# Synchronised resonant CNOT under constant exchange

**Problem.** A model Si/SiGe double dot holds a control spin 1 and a target spin 2 with constant exchange $J/h$ = 20 MHz. A micromagnet provides unequal Zeeman energies $E_1,E_2$ and an electrically driven transverse field. Find the rectangular pulse that flips the target for control ↑ and returns it after $m$ = 1 full cycle for control ↓.

**Premises.** For $J,\hbar\Omega\ll|E_1-E_2|$ we drop the flip-flop part of the exchange and the drive on the control. Without decoherence,

$$H=\frac{E_1}{2}\sigma_{z1}+\frac{E_2}{2}\sigma_{z2}+\frac J4\sigma_{z1}\sigma_{z2}+\hbar\Omega\cos(\omega t)\,\sigma_{x2}.$$

The target lines lie at $E_2\pm J/2$, the upper sign belonging to control ↑. Take frames rotating at $E_1/\hbar$ and $\omega$, and the rotating-wave approximation ($\Omega,J/\hbar\ll\omega$). For each control state the target then has the Hamiltonian $(\Delta\sigma_z+\hbar\Omega\sigma_x)/2$, where $\Delta$ is the line energy minus $\hbar\omega$. A pulse of length $\tau$ gives the propagator and flip probability

$$U=\cos\theta-i\sin\theta\,\frac{\Delta\sigma_z+\hbar\Omega\sigma_x}{W},\qquad P=\frac{\hbar^2\Omega^2}{W^2}\sin^2\theta,\tag{1}$$

with $W=\sqrt{\Delta^2+\hbar^2\Omega^2}$ and $\theta=W\tau/2\hbar$. The number of full cycles is $\theta/\pi$.

## Wrong attempt

(a) Drive the upper line, $\hbar\omega=E_2+J/2$. A π pulse takes $\tau=\pi/\Omega$.

(b) Exchange shifts the idle line by $-J/2$, so its detuning is $\Delta=-J/2$.

(c) Setting $\theta=m\pi$ gives $J^2/4+\hbar^2\Omega^2=4m^2\hbar^2\Omega^2$.

(d) The wrong answer is

$$\hbar\Omega_{\rm w}=\frac{J}{2\sqrt{4m^2-1}},$$

that is, $\Omega_{\rm w}/2\pi$ = 5.77 MHz for 86.6 ns.

## Symptom

Evolving the rotating-frame Hamiltonian under this pulse flips the target with probability 2.59 % for control ↓, where zero was required. A check without dynamics also exposes the slip: the two detunings must differ by $J$, because $\omega$ cancels in their difference. The attempt uses $0$ and $-J/2$.

## Faulty line

Line (b) measures the idle line from the midpoint $E_2$, although line (a) has put the drive at $E_2+J/2$.

## Mended derivation

The idle detuning is

$$\Delta=(E_2-J/2)-(E_2+J/2)=-J.$$

With $\tau=\pi/\Omega$, the condition $\theta=m\pi$ becomes $J^2+\hbar^2\Omega^2=4m^2\hbar^2\Omega^2$, so

$$\boxed{\hbar\Omega=\frac{J}{\sqrt{4m^2-1}},\qquad \tau=\frac{h}{2J}\sqrt{4m^2-1}.}$$

Equation (1) gives $-i\sigma_x$ on the resonant line and $(-1)^m$ on the idle line:

$$U_{\rm gate}=|{\uparrow}\rangle\langle{\uparrow}|\otimes(-i\sigma_x)+(-1)^m|{\downarrow}\rangle\langle{\downarrow}|\otimes\mathbb 1.$$

The phase gate $\mathrm{diag}\big(i,(-1)^m\big)$ on the control, in the basis (↑, ↓), turns this into a CNOT with ↑ as logical 1. A local $z$ rotation therefore completes the gate.

## Size of the error

The wrong pulse acts at the true detuning $-J$, so $W=\hbar\Omega_{\rm w}\sqrt{16m^2-3}$ and

$$P_{\rm w}=\frac{\sin^2\!\big(\tfrac{\pi}{2}\sqrt{16m^2-3}\big)}{16m^2-3}.$$

Since $16m^2-3$ is odd, its root is not an even integer, and $P_{\rm w}>0$ for every positive integer $m$. For $m=1$:

| Quantity | Wrong | Mended |
|---|---|---|
| $\Omega/2\pi$ (MHz) | 5.77 | 11.5 |
| Pulse length (ns) | 86.6 | 43.3 |
| Idle cycles | 1.80 | 1 |
| Idle flip probability (%) | 2.59 | 0 |

The slip halves the Rabi frequency and doubles the gate time. Phase corrections leave the populations unchanged, so they cannot remove the 2.59 % of unwanted flips.

The idle flip probability after a π pulse, from Eq. (1) with $\tau=\pi/\Omega$ and $J/h$ = 20 MHz, is plotted against the Rabi frequency for the true and the faulty detuning. The wrong pulse at 5.77 MHz sits on a zero of the faulty curve, where the true curve gives 2.59 %. The mended pulse at 11.5 MHz sits on the $m=1$ zero of the true curve, whose zeros at lower $\Omega$ are the slower gates with $m=2,3,\dots$

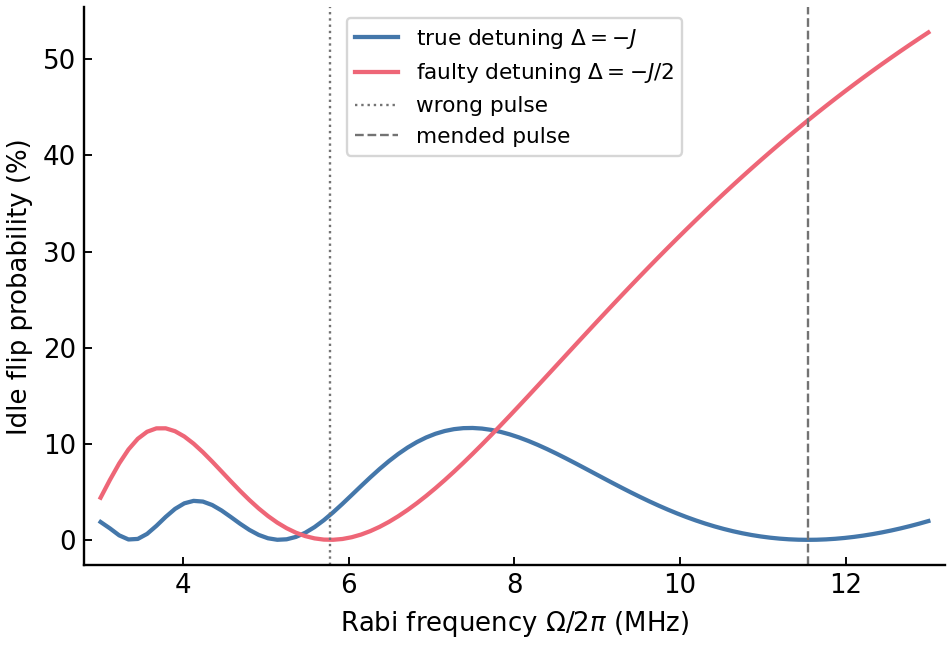

